# Bargmann and Calogero bounds: a ceiling mistaken for a count

## Conventions and model

A particle of mass $m$ moves in a central potential $V(r)$ that vanishes at infinity. With $U=(2/\hbar^2)\,m\,V$, the reduced radial function $u$ obeys

$$-u''+\left[\frac{l(l+1)}{r^2}+U(r)\right]u=\frac{2mE}{\hbar^2}\,u,\qquad u(0)=0. \tag{1}$$

Let $N_l$ be the number of levels with $E<0$ at angular momentum $l$, without spin or orientation degeneracy. We take $U$ continuous for $r>0$, no more singular than $1/r$ at the origin, and with $\int_0^\infty r|U|\,dr$ finite. Its attractive part, $W=\max(-U,0)$, is not identically zero.

The Bargmann and Calogero bounds, both derived below, are

$$N_l<B_l=\frac{1}{2l+1}\int_0^\infty rW\,dr,\qquad N_0\le C=\frac{2}{\pi}\int_0^\infty\sqrt{W}\,dr. \tag{2}$$

The second has a further premise: $U$ is negative, differentiable and rises monotonically towards zero.

The system is a fixed proton in a uniform electron gas of density $n$ at zero temperature, a model of hydrogen in a metal line. The electrons are independent, have the free-electron mass, and see the linearly screened Thomas–Fermi potential

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0 r}\,e^{-\kappa r},\qquad \kappa^2=\frac{e^2}{\varepsilon_0}\frac{3n}{2E_F}=\frac{4k_F}{\pi a_0}.$$

Here $a_0$ is the Bohr radius, $k_F=(3\pi^2n)^{1/3}$ and $E_F=\frac{\hbar^2}{m}\frac{k_F^2}{2}$. A bound level lies below the bottom of the band.

In the variable $x=\kappa r$, the potential term of (1) becomes $U/\kappa^2=-g\,w(x)$, with

$$w(x)=\frac{e^{-x}}{x},\qquad g=\frac{2}{\kappa a_0}.$$

The number of levels therefore depends on the single coupling $g$. Defining the density parameter $r_s$ by $1/n=\tfrac43\pi(r_sa_0)^3$ gives

$$g^6=\frac{\pi}{3na_0^3}=\frac{4\pi^2}{9}\,r_s^3. \tag{3}$$

We treat two gases with assumed values $r_s$ = 2 and $r_s$ = 4. They are labelled "Al" and "Na", as round stand-ins for aluminium and sodium. All results belong to these model gases, not to the metals.

## The wrong attempt

**This attempt is wrong. One of its five steps is invalid, and its final answer is false.**

**Step 1.** The well is attractive and monotonic, so both bounds apply. With $\int_0^\infty e^{-x}dx=1$ and $\int_0^\infty x^{-1/2}e^{-x/2}dx=\sqrt{2\pi}$,

$$B_l=\frac{g}{2l+1},\qquad C=\sqrt{\frac{8g}{\pi}}.$$

| Quantity | Al gas | Na gas |
|---|---|---|
| $n$ (cm⁻³) | 2.01 × 10²³ | 2.52 × 10²² |
| $1/\kappa$ (nm) | 0.0479 | 0.0677 |
| $B_0=g$ | 1.81 | 2.56 |
| $B_1$ | 0.603 | 0.853 |
| $C$ | 2.15 | 2.55 |

**Step 2.** By (2), a well that holds $N$ s levels ($l=0$) has $B_0>N$ and $C\ge N$.

**Step 3.** So a well with $B_0>N$ and $C\ge N$ holds $N$ s levels, and $N_0$ is the largest integer that both bounds allow.

**Step 4.** The table then gives one s level in the Al gas and two in the Na gas.

**Step 5.** The first level needs $g>1$ and $g\ge\pi/8$, so it appears at $g=1$. The second needs $g>2$ and $g\ge\pi/2$, so it appears at $g=2$.

**Wrong answer:** the proton has two s levels in the Na gas, and by (3) it keeps a bound level up to the density $\pi/(3a_0^3)$ = 7.07 × 10²⁴ cm⁻³.

## The symptom: a deeper well holds fewer levels

Two theorems provide a check. By the min–max principle, deepening a well everywhere cannot reduce its number of levels. By Sturm's oscillation theorem, $N_0$ equals the number of zeros at $r>0$ of the zero-energy solution with $u(0)=0$.

Since $1-e^{-x}<x$ for $x>0$, every coupling $g\le4$ satisfies

$$g\,\frac{e^{-x}}{x}<\frac{4e^{-x}}{1-e^{-x}}=\frac{4}{e^x-1}.$$

The right-hand side is a Hulthén well. Its zero-energy equation and the solution that vanishes at the origin are

$$\frac{d^2u}{dx^2}+\frac{4u}{e^x-1}=0,\qquad u=(1-e^{-x})(1-3e^{-x}).$$

Substitution confirms this, because the second derivative is $-4e^{-x}(1-3e^{-x})$. The solution has a single zero at positive $x$, namely $x=\ln3$, so the Hulthén well holds one s level.

The Na gas has $g$ = 2.56, which is below 4. Its well is shallower than the Hulthén well at every radius, yet the attempt gives it two levels. That is impossible.

Applying step 3 to the Hulthén well itself exposes the rule directly. That well has $B_0=2\pi^2/3$ and $C=4$, so the rule predicts four levels where there is one.

## The faulty line

Step 3 is the fault. Step 2 says that binding implies large integrals, which is a **necessary** condition. Step 3 takes the converse and treats the condition as **sufficient**. Steps 4 and 5 inherit the error.

The valid reversal of step 2 is its contrapositive: a small integral excludes binding. For example, $B_1<1$ in both gases, and $B_l$ falls with $l$, so neither gas has a level with $l\ge1$. For s levels, the table establishes $N_0\le1$ in the Al gas and $N_0\le2$ in the Na gas. It leaves $N_0=0$ open in both.

## The mended derivation

### Bargmann's bound is a trace

The operator $L_l=-d^2/dr^2+l(l+1)/r^2$ annihilates $r^{l+1}$, which is regular at the origin, and $r^{-l}$, which is bounded at infinity. Their Wronskian is

$$r^{-l}\,(r^{l+1})'-r^{l+1}\,(r^{-l})'=2l+1.$$

The zero-energy Green's function, defined by $L_lG_l=\delta(r-r')$, is therefore

$$G_l(r,r')=\frac{r_<^{\,l+1}\,r_>^{-l}}{2l+1},$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$.

Consider the well $-sW$ with an adjustable strength $s$. A level is at threshold when $L_lu=sWu$ has a solution that is regular at the origin and bounded at infinity, that is, when $u=s\int G_lWu\,dr'$. With $\phi=\sqrt W\,u$ this becomes

$$K\phi=\frac1s\,\phi,\qquad K(r,r')=\sqrt{W(r)}\,G_l(r,r')\,\sqrt{W(r')}.$$

The kernel is symmetric, and it is positive because $L_l$ is. Order its eigenvalues as $\lambda_1>\lambda_2>\dots>0$.

At $s=0$ there is no level. Raising $s$ lowers every level, and a new one appears each time $s$ passes a value $1/\lambda_j$. At $s=1$ this gives the Birman–Schwinger principle for $U=-W$:

$$N_l=\text{number of eigenvalues with }\lambda_j>1. \tag{4}$$

If $U$ also has a repulsive part, then $U\ge-W$, and the right-hand side of (4) is an upper limit on $N_l$.

By Mercer's theorem, the sum of the eigenvalues is the integral along the diagonal:

$$\sum_j\lambda_j=\int_0^\infty W(r)\,G_l(r,r)\,dr=\frac{1}{2l+1}\int_0^\infty rW\,dr=B_l.$$

Each counted eigenvalue exceeds 1 and the others are positive, so $N_l<B_l$. The converse fails because a sum can exceed 1 while every term stays below 1.

### Calogero's bound is a phase estimate

Take $U=-W$ and $q=\sqrt W$, with $q>0$ and $q'\le0$. For the zero-energy s wave, $u''=-q^2u$. Define a phase by $\tan\theta=qu/u'$. Differentiation gives

$$\theta'=q+\frac{q'}{q}\sin\theta\cos\theta.$$

The origin and the $N_0$ zeros of $u$ enclose $N_0$ intervals, each containing one extremum. Between the start of an interval and its extremum, $\theta$ advances from 0 to $\pi/2$, modulo $\pi$. This includes the first interval, since $qu\to0$ at the origin.

On such a stretch $\sin\theta\cos\theta\ge0$, so $\theta'\le q$, and the integral of $q$ over it is at least $\pi/2$. Adding the stretches gives

$$\frac{\pi}{2}N_0\le\int_0^\infty\sqrt W\,dr,$$

which is $N_0\le C$. The integral also collects contributions from outside these stretches, including the whole tail beyond the last zero. A large $C$ thus need not correspond to additional zeros.

### A sufficient condition comes from a trial function

For the screened proton at $l=0$, write $\lambda_j=g\mu_j$. The $\mu_j$ are the eigenvalues of the kernel $\sqrt{w(x)}\,\min(x,y)\sqrt{w(y)}$, and their sum is 1. By (4), level $j$ is bound when $g>g_j=1/\mu_j$. The thresholds of step 5 would require $\mu_1+\mu_2=3/2$, more than the whole trace.

To prove binding we need a lower bound on $\mu_1$. With primes now denoting $d/dx$, the eigenvalue equation is the Sturm–Liouville problem $-\mu u''=wu$, with $u(0)=0$ and $u'(\infty)=0$. Rayleigh's principle gives

$$\mu_1\ge\frac{\int_0^\infty wu^2\,dx}{\int_0^\infty u'^2\,dx}$$

for any trial function with $u(0)=0$ and a finite, nonzero denominator.

Choose $u_b=1-e^{-bx}$ with $b>0$. Frullani's integral, $\int_0^\infty(e^{-px}-e^{-p'x})\,dx/x=\ln(p'/p)$ for positive constants $p$ and $p'$, yields the first of the two integrals needed:

$$A_{bc}=\int_0^\infty wu_bu_c\,dx=\ln\frac{(1+b)(1+c)}{1+b+c},\qquad T_{bc}=\int_0^\infty u_b'u_c'\,dx=\frac{bc}{b+c}. \tag{5}$$

Setting $b=c=3/2$ gives

$$\mu_1\ge\mu_L=\frac83\ln\frac54.$$

A coupling above $1/\mu_L$ = 1.681 is therefore **sufficient** for a bound level.

### The second trace closes the count

The sum of the squared eigenvalues is the double integral of the squared kernel:

$$\sum_j\mu_j^2=2\int_0^\infty dy\,\frac{e^{-y}}{y}\int_0^y xe^{-x}dx=2\int_0^\infty\left[\frac{e^{-y}-e^{-2y}}{y}-e^{-2y}\right]dy=2\ln2-1.$$

Call this sum $S$. Then $\mu_1\le\sqrt S$ and $\mu_2\le\sqrt{S-\mu_L^2}$. Consequently $g_1$ lies between 1.609 and 1.681, and $g_2$ is at least 5.57. For the two gases:

| Quantity | Al gas | Na gas |
|---|---|---|
| Lower bound on $\lambda_1$ | 1.08 | 1.52 |
| Upper bound on $\lambda_2$ | 0.325 | 0.459 |

In both gases $\lambda_1>1>\lambda_2$. **The proton holds one s level in each model gas**, and no level of higher angular momentum.

## The size of the error

To put values on the thresholds, use (5) with $b,c=1,2,\dots,6$ and solve the Rayleigh–Ritz problem $Av=\mu Tv$. Its two largest eigenvalues give $g_1\approx$ 1.680 and $g_2\approx$ 6.45, both within the limits just proved. Equation (3) converts them to densities.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $N_0$, Al gas | 1 | 1 |
| $N_0$, Na gas | 2 | 1 |
| First threshold, $g_1$ | 1 | 1.68 |
| First threshold, $r_s$ | 0.611 | 1.72 |
| First threshold, $n$ (cm⁻³) | 7.07 × 10²⁴ | 3.15 × 10²³ |
| Second threshold, $g_2$ | 2 | 6.45 |
| Second threshold, $r_s$ | 2.44 | 25.4 |

**In the Na gas the attempt invents a level.** The trace 2.56 consists of $\lambda_1\approx$ 1.52, $\lambda_2\approx$ 0.397 and a remainder of 0.639 spread over still smaller eigenvalues. The attempt counts the sum of the sub-threshold contributions towards a second level that does not exist.

The coupling $g$ is varied in the plot, which compares the trace $B_0=g$ with the Ritz eigenvalues $\lambda_1=g\mu_1$ and $\lambda_2=g\mu_2$ at $l=0$. A level binds only when its own eigenvalue crosses 1, at $g_1\approx$ 1.68 and $g_2\approx$ 6.45, whereas the trace already reaches 1 at $g=1$ and 2 at $g=2$. Both gases lie between the two true thresholds, so each holds one s level, although the trace exceeds 2 in the Na gas.

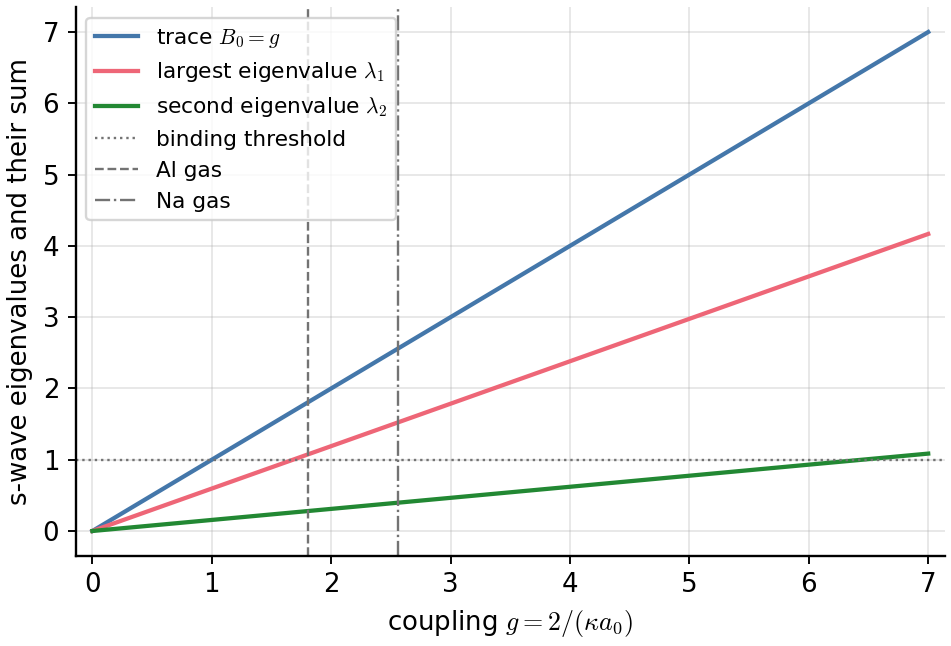

**The critical density is too high by a factor of 22.5.** By (3) this factor is $g_1^6$, so the sixth power magnifies the error in the coupling. Without the Ritz calculation, the analytic limits already place it between 17.3 and 22.5.

**In the Al gas the count is right but the margin is wrong.** The attempt says the density could rise by a factor of 35.1 before the level is lost. The mended factor is $(g/g_1)^6$ = 1.56.

The same error carries over to a singly charged donor in a model semiconductor with one isotropic parabolic valley, treated at zero temperature with the same screening law. For effective mass $m^*$ and relative permittivity $\varepsilon_r$, the radius $a_0$ is replaced by $a^*=\varepsilon_r(m/m^*)\,a_0$ in both $U$ and $\kappa$. Equation (3) then puts the loss of the donor level at

$$n^{1/3}a^*=\frac{(\pi/3)^{1/3}}{g_1^2}.$$

The mended value of this product is 0.360. Reading the necessary condition as sufficient gives 1.02, which overstates the critical carrier density by the same factor of 22.5.